OUT-OF-PLANE PRECESSION FREQUENCY UNDER A PERPENDICULAR POLARISER

1. Result

A uniformly magnetised free layer with an easy plane is driven by a current I whose spin polarisation points along the film normal z. In-plane anisotropy and applied field are absent. The magnetisation then settles on a circular orbit about z, with frequency

f = γ ħ η |I| / (4π e α Ms V)   (1)

and with an out-of-plane component of constant magnitude

|mz| = 2π f / (γ μ₀ Meff).   (2)

Both formulas hold for 0 < |I| < Imax, where

Imax = 2 e α μ₀ Ms Meff V / (ħ η).   (3)

As |I| approaches Imax, |mz| approaches 1 and the frequency approaches the ceiling

fmax = γ μ₀ Meff / (2π).   (4)

For |I| ≥ Imax the magnetisation turns to the film normal and the precession ends. At fixed I, η, α, Ms and V the frequency (1) does not depend on Meff. The effective magnetisation sets the tilt of the orbit and the highest frequency.

2. Symbols, premises and conventions

m is the unit vector along the magnetisation, and mz = m·z. Ms is the saturation magnetisation, V = A d the volume of the layer, A its area and d its thickness. γ > 0 is the magnitude of the gyromagnetic ratio in rad/(s T), e > 0 the elementary charge, and α > 0 the Gilbert damping constant. Time is t.

Premise A (macrospin). The magnetisation is uniform and of constant magnitude. Thermal fluctuations are left out.

Premise B (energy). The demagnetising factor is 1 along z and 0 in the plane. An interface anisotropy of energy κ > 0 per area favours the normal. Up to a constant, the energy density is

w = (μ₀ Ms²/2 − κ/d) mz² = (1/2) μ₀ Ms Meff mz²,

with Meff = Ms − 2κ/(μ₀ Ms d).   (5)

The layer is thick enough that Meff > 0, so the film plane is the easy plane.

Premise C (spin torque). The polariser is fixed along z. Each electron brings a mean angular momentum of magnitude ηħ/2 along the polariser axis, and the layer absorbs the part transverse to m. The efficiency η > 0 does not depend on the angle between m and z. There is no field-like torque. The current is counted positive when it drives m towards +z.

Premise D (damping). The damping torque has the Gilbert form α m × dm/dt, where dm/dt is the full rate of change, including the part caused by the current.

3. Equation of motion

The effective field follows from the energy density:

H = −(1/(μ₀ Ms)) ∂w/∂m = −Meff mz z.   (6)

The angular momentum of the layer is −(Ms V/γ) m, since the magnetic moment and the angular momentum of electrons are antiparallel. For I > 0 the electrons arrive at the rate I/e with moment along +z, hence with mean angular momentum −(ηħ/2) z. The part of z transverse to m is z − (m·z) m, which equals m × (z × m). Therefore

−(Ms V/γ) (dm/dt)_current = −(ηħI/(2e)) m × (z × m).

Division by −Ms V/γ gives

(dm/dt)_current = σ m × (z × m), with σ = γ ħ η I / (2 e Ms V).   (7)

The quantity σ is a rate and carries the sign of I. A second rate describes the easy-plane field:

ω₀ = γ μ₀ Meff.   (8)

Precession in the field contributes −γ μ₀ m × H, which by (6) equals ω₀ mz m × z. Together with damping and spin torque, the equation of motion is

dm/dt = ω₀ mz m × z + α m × dm/dt + σ m × (z × m).   (9)

Every term on the right is perpendicular to m, so the length of m is conserved.

4. Reduction to two angles

Let θ be the angle between m and z, and φ the azimuth, counted anticlockwise when seen from +z. With the unit vectors e_θ and e_φ of the spherical frame,

m × e_θ = e_φ, m × e_φ = −e_θ, z = cos θ m − sin θ e_θ.

These relations give

m × z = −sin θ e_φ,
m × (z × m) = −sin θ e_θ,
dm/dt = θ′ e_θ + sin θ φ′ e_φ,
m × dm/dt = θ′ e_φ − sin θ φ′ e_θ,

where a prime denotes the time derivative. Inserted into (9), they yield one equation for each direction:

polar: θ′ = −α sin θ φ′ − σ sin θ,   (10)
azimuthal: sin θ φ′ = −ω₀ cos θ sin θ + α θ′.   (11)

Substitution of (11) into (10) removes φ′:

(1 + α²) θ′ = sin θ (α ω₀ cos θ − σ).   (12)

Division of (11) by sin θ and insertion of (12) give

φ′ = −ω₀ cos θ + α (α ω₀ cos θ − σ)/(1 + α²) = −(ω₀ cos θ + α σ)/(1 + α²).   (13)

Now write u = mz = cos θ. Since u′ = −sin θ θ′, equation (12) becomes a closed equation for u:

u′ = (1 − u²)(σ − α ω₀ u)/(1 + α²).   (14)

5. The steady orbit

Steady precession requires constant u with |u| < 1. The factor 1 − u² is then positive, so (14) vanishes at the single value

u = r, with r = σ/(α ω₀).   (15)

This orbit exists if |r| < 1. With θ′ = 0 and sin θ ≠ 0, the polar equation (10) gives its angular velocity:

φ′ = −σ/α.   (16)

Equation (13) agrees: at u = r its numerator is σ/α + α σ = (σ/α)(1 + α²). No expansion in α has been made.

The frequency is f = |φ′|/(2π) = |σ|/(2π α). Insertion of (7) gives (1). The azimuthal equation (11) with θ′ = 0 reads φ′ = −ω₀ u, so |u| = 2π f/ω₀, which is (2). The condition |r| < 1 means |σ| < α ω₀. Solved for the current with (7) and (8), it gives |I| < Imax with Imax as in (3), and consequently

|mz| = |I|/Imax and f = fmax |I|/Imax.   (17)

For I > 0 the magnetisation tilts towards +z and turns clockwise as seen from +z. Reversal of the current reverses both the tilt and the sense of rotation.

The two equations divide the work. The polar equation balances spin torque against damping. Both are proportional to sin θ, and the field does not enter, so this balance fixes the frequency without Meff. The azimuthal equation then selects the tilt at which the easy-plane field −Meff mz z produces that frequency. A smaller Meff needs a larger mz for the same frequency, and this is possible until |mz| reaches 1.

6. The orbit is reached from every tilted start

Let |r| < 1 and −1 < u(0) < 1. By (14), u′ has the sign of r − u. Thus u rises when it lies below r and falls when it lies above r. It moves monotonically towards r and can come to rest at no other value between −1 and 1. The orbit therefore attracts every start except the two poles themselves.

Near the orbit, the derivative of the right side of (14) with respect to u, taken at u = r, gives the decay rate of a small deviation:

λ = α ω₀ (1 − r²)/(1 + α²).   (18)

This rate tends to zero as |I| approaches Imax.

Now let r ≥ 1. For every u between −1 and 1 the right side of (14) is positive, so u rises to 1. The in-plane components vanish and there is no steady precession. For r ≤ −1 the same argument leads to u = −1. This proves the range stated in section 1. It also shows that fmax is a limit which the steady orbit approaches but does not attain.

The start-up time follows by separation of variables. Let 0 < r < 1, and let the magnetisation start in the plane, u(0) = 0. The time to reach u = q r, with 0 < q < 1, is

t_q = ((1 + α²)/(α ω₀)) ∫ du / ((1 − u²)(r − u)), taken from 0 to q r.

The integrand splits into partial fractions:

1/((1 − u²)(r − u)) = −1/(2(1 − r)(1 − u)) + 1/(2(1 + r)(1 + u)) + 1/((1 − r²)(r − u)).

Term-by-term integration gives

t_q = ((1 + α²)/(α ω₀)) [ ln(1 − q r)/(2(1 − r)) + ln(1 + q r)/(2(1 + r)) − ln(1 − q)/(1 − r²) ].   (19)

7. Check by energy balance

The energy of the layer is E = w V, and dE/dt = −μ₀ Ms V H·dm/dt. The precession term in (9) is perpendicular to H and does no work. On the steady orbit dm/dt = φ′ z × m, and z·[m × (z × m)] = 1 − u². With H from (6), the two remaining powers are

spin torque: P₁ = (Ms V/γ) ω₀ u σ (1 − u²),
damping: P₂ = (Ms V/γ) ω₀ u α φ′ (1 − u²).

The energy depends on u alone and is constant on the orbit, so P₁ + P₂ = 0. For u ≠ 0 this requires φ′ = −σ/α, in agreement with (16). Since ω₀ u = −φ′, the damping power is P₂ = −(Ms V/γ) α φ′² (1 − u²), which is negative. The current supplies this energy loss.

8. Effect of thinning the layer

Let the thickness d change while Ms, κ, α, η and the area A stay fixed. Two lengths arrange the result:

d₀ = 2κ/(μ₀ Ms²),   (20)
δ = ħ η |I|/(2 e α μ₀ Ms² A).   (21)

By (5), Meff = Ms (1 − d₀/d). The film plane is the easy plane for d > d₀. The ceiling (4) becomes

fmax = (γ μ₀ Ms/(2π)) (1 − d₀/d),   (22)

which falls as the layer is thinned and tends to zero at d = d₀.

The volume V = A d shrinks as well. Insertion of V and (21) into (1) and (2) gives

f = (γ μ₀ Ms/(2π)) δ/d and |mz| = δ/(d − d₀).   (23)

At fixed current, thinning therefore raises the operating frequency while it lowers the ceiling. The two meet where |mz| = 1, at the thickness

d_c = d₀ + δ.   (24)

Steady precession at the given current requires d > d_c. The least upper bound of its frequency over all such thicknesses is

f_c = (γ μ₀ Ms/(2π)) δ/(d₀ + δ).   (25)

The current limit (3) takes the form

Imax = 2 e α μ₀ Ms² A (d − d₀)/(ħ η),   (26)

which falls linearly as the layer is thinned and vanishes at d₀.

9. Numerical illustration: a model CoFeB layer at two thicknesses

A circular free layer of diameter 80 nm carries a current of 0.2 mA. It is considered at thicknesses of 2.0 nm and 1.6 nm. The model uses the following assumed parameters, the same for both thicknesses:

saturation magnetisation Ms = 1.2 × 10⁶ A/m,
interface anisotropy κ = 1.2 × 10⁻³ J/m²,
damping constant α = 0.01,
spin-torque efficiency η = 0.3,
g-factor g = 2, with γ = g μB/ħ, where μB is the Bohr magneton.

The results belong to this model. Equation (20) gives d₀ = 1.33 nm, so both thicknesses lie in the easy-plane range. Equations (1) to (5) then give the values below. The start-up time is that of (19) with q = 0.9, for a start in the plane.

Thickness 2.0 nm:
effective magnetisation Meff = 4.04 × 10⁵ A/m
frequency ceiling fmax = 14.2 GHz
current limit Imax = 0.621 mA
precession frequency f = 4.58 GHz
out-of-plane component mz = 0.322
start-up time t_q = 2.70 ns

Thickness 1.6 nm:
effective magnetisation Meff = 2.05 × 10⁵ A/m
frequency ceiling fmax = 7.22 GHz
current limit Imax = 0.252 mA
precession frequency f = 5.73 GHz
out-of-plane component mz = 0.793
start-up time t_q = 7.35 ns

The thinner layer has the lower ceiling and, at the same current, the higher operating frequency. Its magnetisation stands further out of the plane, and it takes longer to reach the chosen fraction of its final tilt.

For this current, (21) gives δ = 0.217 nm, and (24) puts the end of steady precession at d_c = 1.54 nm. As the thickness approaches d_c from above, the frequency rises towards f_c = 5.94 GHz. At d_c and at smaller thicknesses down to d₀, the same current turns the magnetisation to the film normal.

Thickness d is the horizontal axis of the plot, which shows the frequency f from (1) and the ceiling fmax for a fixed current of 0.2 mA, a diameter of 80 nm and the assumed parameters above. As the layer is thinned, f rises and fmax falls until they meet at d_c = 1.54 nm. To the left of this thickness, formula (1) gives values above the ceiling and no longer describes a steady orbit.

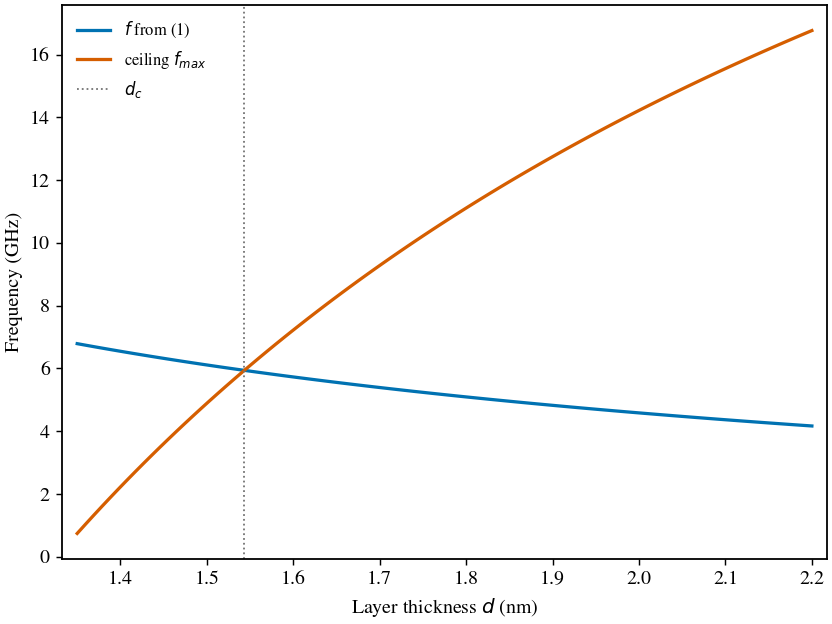

